Dear colleague,

A coupling that is marginal by power counting and decays through its own square multiplies the power laws of Landau theory by powers of a logarithm. I shall derive this for a general pair of flow equations, then compute the coefficients for the $n$-component model in four dimensions, and finally treat a model of your metamagnet at its tricritical point in three dimensions.

\paragraph{The mechanism.}
Let a renormalisation step enlarge the short-distance cutoff by the factor $e^{l}$ and then rescale lengths so that the cutoff is again one. Let $t$ be a relevant scaling field with eigenvalue $y_t>0$, and let $u$ be a marginal one. A subscript $0$ marks a value at $l=0$. I write $\simeq$ when the ratio of two quantities tends to one, and $\sim$ when it tends to a nonzero constant. Suppose that
\begin{equation}\label{flow}
\frac{\mathrm{d}u}{\mathrm{d}l}=-Bu^2,\qquad
\frac{\mathrm{d}t}{\mathrm{d}l}=(y_t-cu)\,t ,
\end{equation}
with constants $B>0$ and $c$, and with $u_0>0$. The first equation says that $1/u$ grows at the constant rate $B$, so
\begin{equation}\label{usol}
u(l)=\frac{u_0}{L},\qquad L=1+Bu_0\,l .
\end{equation}
At large $l$ we have $u\simeq 1/(Bl)$, whatever the value of $u_0$. A field that decays in this way is called marginally irrelevant. Now divide the second equation by $t$ and integrate. The integral of $u$ from $0$ to $l$ is $(\ln L)/B$, and therefore
\begin{equation}\label{tsol}
t(l)=t_0\,e^{y_t l}\,L^{-p},\qquad p=\frac{c}{B}.
\end{equation}
The exponential growth of $t$ is thus multiplied, at large $l$, by a factor proportional to $l^{-c/B}$.

I stop the flow at the scale $l_*$ where $|t(l_*)|=1$, and write $L_*$ for $L$ at that scale. The logarithm of \eqref{tsol} gives
\begin{equation}\label{stop}
y_t\,l_*=\ln\frac{1}{|t_0|}+p\ln L_* .
\end{equation}
As $t_0\to0$ the scale $l_*$ grows without bound and $(\ln L_*)/l_*$ tends to zero. Hence
\begin{equation}\label{Lstar}
l_*\simeq\frac{\bigl|\ln|t_0|\bigr|}{y_t},\qquad
L_*\simeq\frac{Bu_0}{y_t}\,\bigl|\ln|t_0|\bigr| .
\end{equation}
Every power of $L_*$ becomes a power of $\bigl|\ln|t_0|\bigr|$ once $Bu_0l_*\gg1$. Stopping at another constant value of $|t|$ shifts $l_*$ by a bounded amount and leaves \eqref{Lstar} unchanged.

Terms of higher order in $u$ do not alter the power $p$. Add a term $O(u^3)$ to the first of equations \eqref{flow} and a term $O(u^2)\,t$ to the second, with $u_0$ small enough that $u$ still flows to zero. Then $1/u$ grows at the rate $B+O(u)$, so $u\simeq1/(Bl)$ as before. Dividing one equation by the other gives
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}u}\ln\bigl(|t|\,e^{-y_tl}\bigr)=\frac{p}{u}+O(1).
\end{equation}
The bounded remainder has a finite integral between $u_0$ and zero, so it changes the amplitude in \eqref{tsol} by a finite factor. From here on I keep the flow to second order in the couplings.

\paragraph{The flow of a Landau--Ginzburg functional.}
To find $B$ and $c$, take a real field $\phi$ with $n$ components and short-range interactions, in dimension $d=3$ or $d=4$. Its statistical weight is $e^{-\mathcal H}$, with
\begin{equation}\label{ham}
\mathcal H=\frac{1}{S_d}\int\mathrm{d}^dx\,
\left[\frac{(\nabla\phi)^2}{2(d-2)}+2\,{:}V(\phi){:}\right].
\end{equation}
Here $S_d$ is the area of the unit sphere in $d$ dimensions. Since $-\nabla^2|x|^{2-d}=(d-2)S_d\,\delta(x)$, this normalisation gives, for $V=0$, the correlation function
\begin{equation}
\langle\phi_\alpha(x)\,\phi_\beta(0)\rangle=\frac{\delta_{\alpha\beta}}{|x|^{d-2}} .
\end{equation}
The colons denote normal ordering: contractions of two fields at the same point are absorbed into the coefficients of $V$.

The gradient term is invariant under $x\to e^{-l}x$, $\phi\to e^{(d-2)l/2}\phi$. Under this rescaling the coefficient of $(\phi^2)^j$ has the eigenvalue $d-j(d-2)$. The quartic coefficient is therefore marginal in $d=4$, and the sextic one in $d=3$. I take $V$ to be a polynomial that ends with the marginal term, whose small positive coefficient I call $u$ in both cases. The higher powers have negative eigenvalues and are left out of the model.

Expand $e^{-\mathcal H}$ in $V$. The first-order term is $-(2/S_d)\int{:}V{:}$, and the second-order term is half its square, a double integral over two points. By Wick's theorem, the part of the product ${:}V{:}\,{:}V{:}$ with $k$ contractions between points a distance $r$ apart is $r^{-k(d-2)}\,{:}W_k{:}$, where
\begin{equation}\label{wick}
W_k=\frac{1}{k!}\sum_{\alpha_1,\dots,\alpha_k}
\left(\frac{\partial^kV}{\partial\phi_{\alpha_1}\cdots\partial\phi_{\alpha_k}}\right)^{2}
\end{equation}
and the uncontracted fields have been placed at a common point. The integral over the separation is $S_d\int r^{\,d-1-k(d-2)}\,\mathrm{d}r$, and there are three cases. For $k(d-2)<d$ it converges at short distance and needs no cutoff. For $k(d-2)>d$ it gives a power of the cutoff, which I subtract by redefining the coefficients of $V$; this fixes the position of the transition. For $k(d-2)=d$ it is logarithmic. That last case is $k=2$ in four dimensions and $k=3$ in three.

In the logarithmic case, raising the cutoff from $1$ to $e^{\delta l}$ removes from the expansion the amount
\begin{equation}
\frac12\left(\frac{2}{S_d}\right)^{2}S_d\,\delta l\int\mathrm{d}^dx\,{:}W_k{:}
=\frac{2}{S_d}\,\delta l\int\mathrm{d}^dx\,{:}W_k{:}\;.
\end{equation}
Comparison with the first-order term shows that the replacement $V\to V-W_k\,\delta l$ restores it. Adding the rescaling of lengths and field, we obtain
\begin{equation}\label{master}
\frac{\partial V}{\partial l}=d\cdot V-\frac{d-2}{2}\sum_\alpha\phi_\alpha\frac{\partial V}{\partial\phi_\alpha}-W_k,
\qquad k=\frac{d}{d-2}.
\end{equation}

Expanding the uncontracted fields in powers of the separation yields one further logarithm, at $k(d-2)=d+2$. For that $k$ the derivatives in \eqref{wick} are linear in $\phi$, and the term generated is a multiple of $u^2(\nabla\phi)^2$. A rescaling of $\phi$ at a rate of order $u^2$ removes it. The integral of $u^2$ over $l$ converges by \eqref{usol}, so this rescaling changes amplitudes by finite factors and leaves the powers of the logarithm alone. I omit it.

\paragraph{From the flow to the free energy.}
Let $f$ be the free energy per initial cutoff volume, in units of $2k_BT/S_d$, and let $M$ be the mean of the original field. The renormalisation step preserves the partition function, shrinks volumes by $e^{-dl}$ and multiplies the field by $e^{(d-2)l/2}$. In the original units the running potential is therefore
\begin{equation}\label{Udef}
U(M)=e^{-dl}\,V\bigl(e^{(d-2)l/2}M\bigr).
\end{equation}

Let $t$ be the coefficient of $\phi^2$ in $V$. At $l_*$ it has modulus one, so the length set by the gradient and quadratic terms of \eqref{ham} is of the order of the cutoff. The substitution $\phi=u^{-1/2}\psi$ in four dimensions takes a factor $1/u$ out in front of $\mathcal H$. In three dimensions $\phi=u^{-1/4}\psi$ takes out a factor $u^{-1/2}$, provided the quartic coefficient is at most of order $u^{1/2}$. Both factors grow without bound as $l_*\to\infty$. My last premise is to evaluate the remaining integral over the field by the leading term of the saddle-point method:
\begin{equation}\label{saddle}
f=\min_M U(M)\qquad\text{at } l=l_* .
\end{equation}
The results below are the leading asymptotic forms under these premises.

\paragraph{The $O(n)$ model in four dimensions.}
Take
\begin{equation}
V=g+t\,\phi^2+u\,(\phi^2)^2-h\,\phi_1 ,
\end{equation}
where $g$ is a constant term, $h$ is the ordering field, and $t_0$ is proportional to $T-T_c$. The matrix of second derivatives is $(2t+4u\phi^2)\delta_{\alpha\beta}+8u\phi_\alpha\phi_\beta$. It has the eigenvalue $2t+12u\phi^2$ along $\phi$, and the eigenvalue $2t+4u\phi^2$ in each of the $n-1$ transverse directions. By \eqref{wick}, $W_2$ is half the sum of the squares of these eigenvalues:
\begin{equation}
W_2=2n\,t^2+8(n+2)\,tu\,\phi^2+8(n+8)\,u^2(\phi^2)^2 .
\end{equation}
Equating the coefficients of like powers in \eqref{master} gives
\begin{equation}\label{flow4}
\begin{aligned}
\frac{\mathrm{d}u}{\mathrm{d}l}&=-8(n+8)\,u^2, &
\frac{\mathrm{d}t}{\mathrm{d}l}&=\bigl[2-8(n+2)\,u\bigr]\,t,\\
\frac{\mathrm{d}h}{\mathrm{d}l}&=3h, &
\frac{\mathrm{d}g}{\mathrm{d}l}&=4g-2n\,t^2 .
\end{aligned}
\end{equation}
The first two equations have the form \eqref{flow}, with $y_t=2$, $B=8(n+8)$ and $c=8(n+2)$. Thus
\begin{equation}
p=\frac{n+2}{n+8},\qquad q\equiv1-2p=\frac{4-n}{n+8}.
\end{equation}
The third gives $h=h_0e^{3l}$. For the fourth, multiply by $e^{-4l}$, insert \eqref{tsol} and use $Bq=8(4-n)$. For $n\neq4$,
\begin{equation}
e^{-4l}g-g_0=-2n\,t_0^2\int_0^l\frac{\mathrm{d}l'}{(1+Bu_0l')^{2p}}
=-\frac{n\,t_0^2}{4u_0}\,\frac{L^q-1}{4-n}.
\end{equation}
I drop the smooth background $g_0$. With $M$ along the field, \eqref{Udef} becomes
\begin{equation}\label{U4}
U(M)=-\frac{n\,t_0^2}{4u_0}\,\frac{L^q-1}{4-n}
+t_0L^{-p}M^2+\frac{u_0}{L}\,M^4-h_0M .
\end{equation}
All the exponentials have cancelled, and we are left with a Landau polynomial whose coefficients carry powers of $L$.

For $t_0>0$ and $h_0\to0$, the minimum lies at $M=h_0L_*^{p}/(2t_0)$. With \eqref{Lstar}, the susceptibility $\chi=\partial M/\partial h_0$ is
\begin{equation}\label{chi}
\chi=\frac{L_*^{p}}{2t_0}\sim t_0^{-1}\,|\ln t_0|^{(n+2)/(n+8)} .
\end{equation}
For $t_0<0$ and $h_0\to0$, the minimum lies at $M^2=|t_0|L_*^{1-p}/(2u_0)$. Since $1-p=6/(n+8)$, the spontaneous order parameter is
\begin{equation}\label{mag}
M\sim|t_0|^{1/2}\,\bigl|\ln|t_0|\bigr|^{3/(n+8)} .
\end{equation}

In zero field the free energy above the transition, $f_+$, is the first term of \eqref{U4}. Below the transition the two terms containing $M$ add $-t_0^2L_*^{q}/(4u_0)$ at the minimum. Hence
\begin{equation}\label{fpm}
f_+=-\frac{t_0^2}{4u_0}\,\frac{n\,(L_*^q-1)}{4-n},\qquad
f_-=-\frac{t_0^2}{4u_0}\,\frac{4L_*^q-n}{4-n}.
\end{equation}
The singular specific heat $C$ is proportional to $-\partial^2f/\partial t_0^2$. Each of these free energies has the form $-t_0^2F(s)$ with $s=\ln|t_0|$, so $C$ is proportional to $2F+3F'+F''$. By \eqref{stop}, $\mathrm{d}L_*/\mathrm{d}s$ tends to the constant $-Bu_0/2$. Each derivative thus lowers the power of $L_*$ by one, and the term $2F$ leads. For $n<4$, where $q>0$, we find
\begin{equation}\label{heat}
C\sim\bigl|\ln|t_0|\bigr|^{(4-n)/(n+8)},\qquad \frac{C_+}{C_-}\to\frac{n}{4},
\end{equation}
where $C_+$ and $C_-$ are taken at equal $|t_0|$ above and below the transition. For $n=4$ the quotient $(L_*^q-1)/(4-n)$ is replaced by its limit $(\ln L_*)/12$, and $C\sim\ln\bigl|\ln|t_0|\bigr|$. For $n>4$ the exponent $q$ is negative. The specific heat then stays finite, and the power in \eqref{heat} describes its approach to the limiting value.

\paragraph{The tricritical metamagnet in three dimensions.}
As a model for your experiment I take a two-sublattice antiferromagnet with one easy axis and short-range interactions, in a uniform magnetic field $H$ along that axis. The field $\phi$ is the staggered magnetisation, so $n=1$. Exchanging the sublattices reverses $\phi$ and leaves $H$ unchanged. The potential is therefore even:
\begin{equation}
V=t\,\phi^2+w\,\phi^4+u\,\phi^6 .
\end{equation}
I take $u_0$ to be constant, and $t_0$ and $w_0$ to be smooth functions of $T$ and $H$ that vanish together at the tricritical point, whose temperature is $T_t$. I assume that the map from $(T,H)$ to $(t_0,w_0)$ is invertible there and that $\partial t_0/\partial H\neq0$.

The marginal coupling is now the sextic one, so the coefficients must be computed afresh. From \eqref{wick},
\begin{equation}
W_3=\tfrac16\,(24w\phi+120u\phi^3)^2
=96\,w^2\phi^2+960\,wu\,\phi^4+2400\,u^2\phi^6 ,
\end{equation}
and \eqref{master} gives
\begin{equation}\label{flow3}
\frac{\mathrm{d}u}{\mathrm{d}l}=-2400\,u^2,\qquad
\frac{\mathrm{d}w}{\mathrm{d}l}=(1-960\,u)\,w,\qquad
\frac{\mathrm{d}t}{\mathrm{d}l}=2t-96\,w^2 .
\end{equation}
The pair $(u,w)$ obeys \eqref{flow} with eigenvalue $1$, $B=2400$ and $c=960$, so that $c/B=2/5$. With the abbreviation $b=Bu_0$ we have $L=1+bl$ and $w=w_0e^{l}L^{-2/5}$. The last equation then says that $te^{-2l}$ changes at the rate $-96\,w_0^2L^{-4/5}$, and the integral of $L^{-4/5}$ from $0$ to $l$ is $5(L^{1/5}-1)/b$. The potential \eqref{Udef} becomes $U=\hat tM^2+\hat wM^4+\hat uM^6$, with
\begin{equation}\label{hats}
\hat t=t_0-\frac{w_0^2}{5u_0}\,(L^{1/5}-1),\qquad
\hat w=w_0L^{-2/5},\qquad
\hat u=\frac{u_0}{L}.
\end{equation}

On the path $w_0=0$ the quadratic coefficient is $\hat t=t_0$. The staggered susceptibility for $t_0>0$ is then $1/(2t_0)$, without a logarithm. For $t_0<0$ the minimum lies at $M^4=|t_0|L_*/(3u_0)$, so $M\sim|t_0|^{1/4}\bigl|\ln|t_0|\bigr|^{1/4}$.

For $w_0<0$ the transition is of first order. An ordered phase with $M=M_c$ coexists with the phase $M=0$ when both are minima of equal depth, that is, when $U=\hat uM^2(M^2-M_c^2)^2$. Comparing coefficients gives $M_c^2=-\hat w/(2\hat u)$ and $\hat t=\hat w^2/(4\hat u)$. By \eqref{hats} these conditions read
\begin{equation}\label{coex}
M_c^2=\frac{|w_0|}{2u_0}\,L_*^{3/5},\qquad
t_0=\frac{w_0^2}{20u_0}\,\bigl(9L_*^{1/5}-4\bigr).
\end{equation}
The stopping condition $t(l_*)=e^{2l_*}\hat t=1$ becomes
\begin{equation}\label{stop3}
2l_*+\tfrac15\ln(1+bl_*)=\ln\frac{4u_0}{w_0^2}.
\end{equation}
At this scale $w^2=4u$, so the proviso attached to \eqref{saddle} is met.

Since $t_0/w_0\to0$ along the coexistence line \eqref{coex}, that line is tangent to the curve $t_0=0$. By the assumptions on the map, $w_0$ is then linear in the temperature along the line, to leading order. Placing the first-order side below $T_t$, I write $w_0=-\gamma\tau$, with $\tau=1-T/T_t$ and $\gamma>0$. Equation \eqref{stop3} then gives $l_*\simeq|\ln\tau|$.

Your magnetometer responds to the uniform magnetisation $m$, which is proportional to $-T\,\partial f/\partial H$, since $f$ is measured in units of $2k_BT/S_d$. The renormalisation step preserves the partition function, so I differentiate at fixed $l$ and then evaluate the derivative at $l=l_*$ by the leading term of the saddle-point method. The dependence of $M$ on $H$ drops out because $U$ is stationary in $M$, and the smooth background is the same in both phases. The jump $\Delta m$ across the line is therefore proportional to
\begin{equation}\label{dm}
T\left(M_c^2\,\frac{\partial\hat t}{\partial H}+M_c^4\,\frac{\partial\hat w}{\partial H}\right).
\end{equation}
By \eqref{hats} and \eqref{coex}, the bracket equals $M_c^2\,\partial t_0/\partial H$ plus terms of order $w_0^2$ times powers of $L_*$. The first term is linear in $w_0$ and leads as $\tau\to0$, while the factor $T$ tends to $T_t$, so
\begin{equation}\label{jump}
\Delta m\propto\tau\,L_*^{3/5}\sim\tau\,|\ln\tau|^{3/5}.
\end{equation}

On a double logarithmic plot, \eqref{jump} has a slope that drifts with temperature. Differentiating \eqref{stop3} gives $\mathrm{d}l_*/\mathrm{d}\ln\tau=-10L_*/(10L_*+b)$, and hence
\begin{equation}\label{slope}
\beta_{\mathrm{eff}}\equiv\frac{\mathrm{d}\ln\Delta m}{\mathrm{d}\ln\tau}
=1+\frac{3b}{5L_*}\,\frac{\mathrm{d}l_*}{\mathrm{d}\ln\tau}
=1-\frac{6b}{10L_*+b}.
\end{equation}
This slope lies below one and approaches one as $\tau\to0$, with $1-\beta_{\mathrm{eff}}\simeq3/(5|\ln\tau|)$.

\paragraph{A numerical illustration.}
Take the assumed parameters $u_0=0.0001$ and $\gamma=0.02$, which give $b=0.24$. I also assume here that $w_0=-\gamma\tau$ at every $H$ and that $T\,\partial t_0/\partial H$ is constant. The terms of order $w_0^2$ in \eqref{dm} are proportional to $\partial w_0/\partial H$ and then vanish, so this leading saddle-point expression is a constant times $\tau L_*^{3/5}$. I use it for $\Delta m$ at finite $\tau$. The numbers that follow belong to the model metamagnet with these assumptions and are not data for FeCl$_2$. For three reduced temperatures I solve \eqref{stop3} for $l_*$, and then evaluate the factor $L_*^{3/5}$ of \eqref{jump} and the slope \eqref{slope}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\tau$ & $l_*$ & $L_*$ & $L_*^{3/5}$ & $\beta_{\mathrm{eff}}$ \\
\hline
0.01 & 4.53 & 2.09 & 1.56 & 0.932 \\
0.001 & 6.81 & 2.63 & 1.79 & 0.946 \\
0.0001 & 9.09 & 3.18 & 2.00 & 0.955 \\
\hline
\end{tabular}
\end{center}

Landau theory with constant coefficients corresponds to $L_*=1$ and gives a constant ratio $\Delta m/\tau$. With the logarithm included, this ratio grows by a factor of 1.29 between the first row and the last. If you drew a pure power law through those two points, you would assign the jump an exponent of 0.945, although the model's asymptotic law is the first power of $\tau$ multiplied by $|\ln\tau|^{3/5}$.

The slope $\beta_{\mathrm{eff}}$ creeps towards the Landau value of one so slowly that it still falls visibly short of it many decades below the temperatures of the table. The figure shows \eqref{slope} against $\tau$ for $u_0=0.0001$ and $\gamma=0.02$, together with its asymptotic form $1-3/(5|\ln\tau|)$. That form overstates the departure from one throughout the range drawn, and becomes accurate only when $bl_*\gg1$.

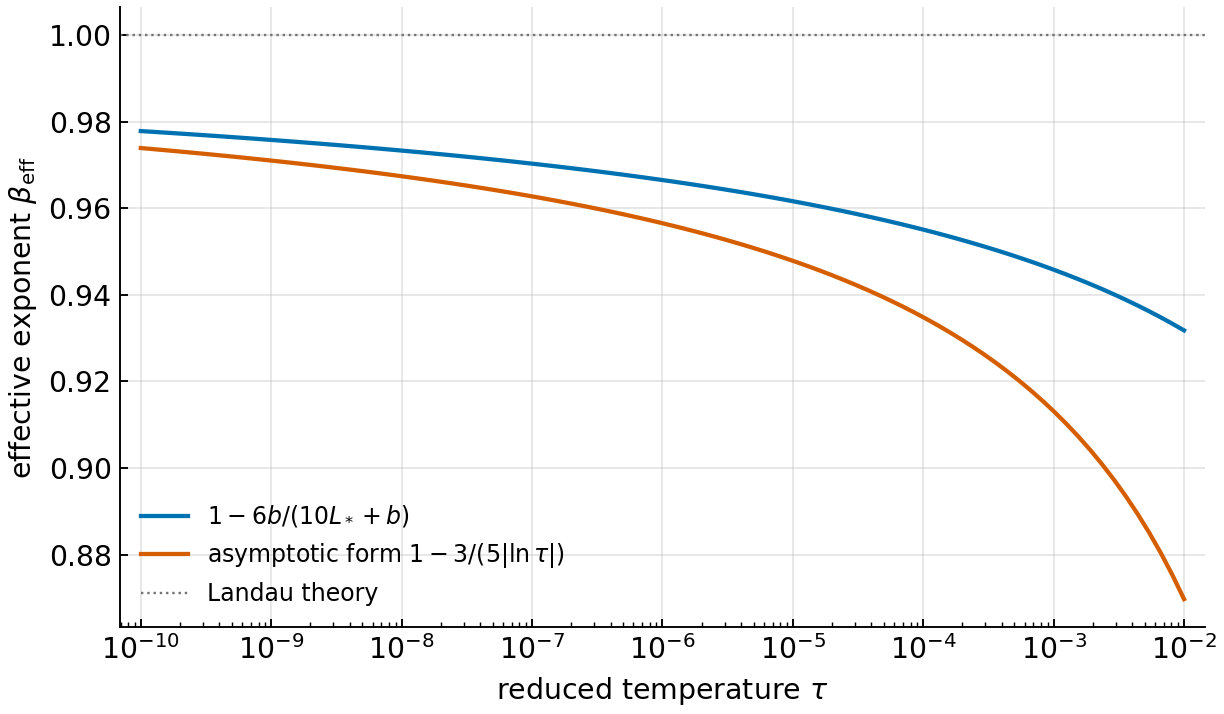

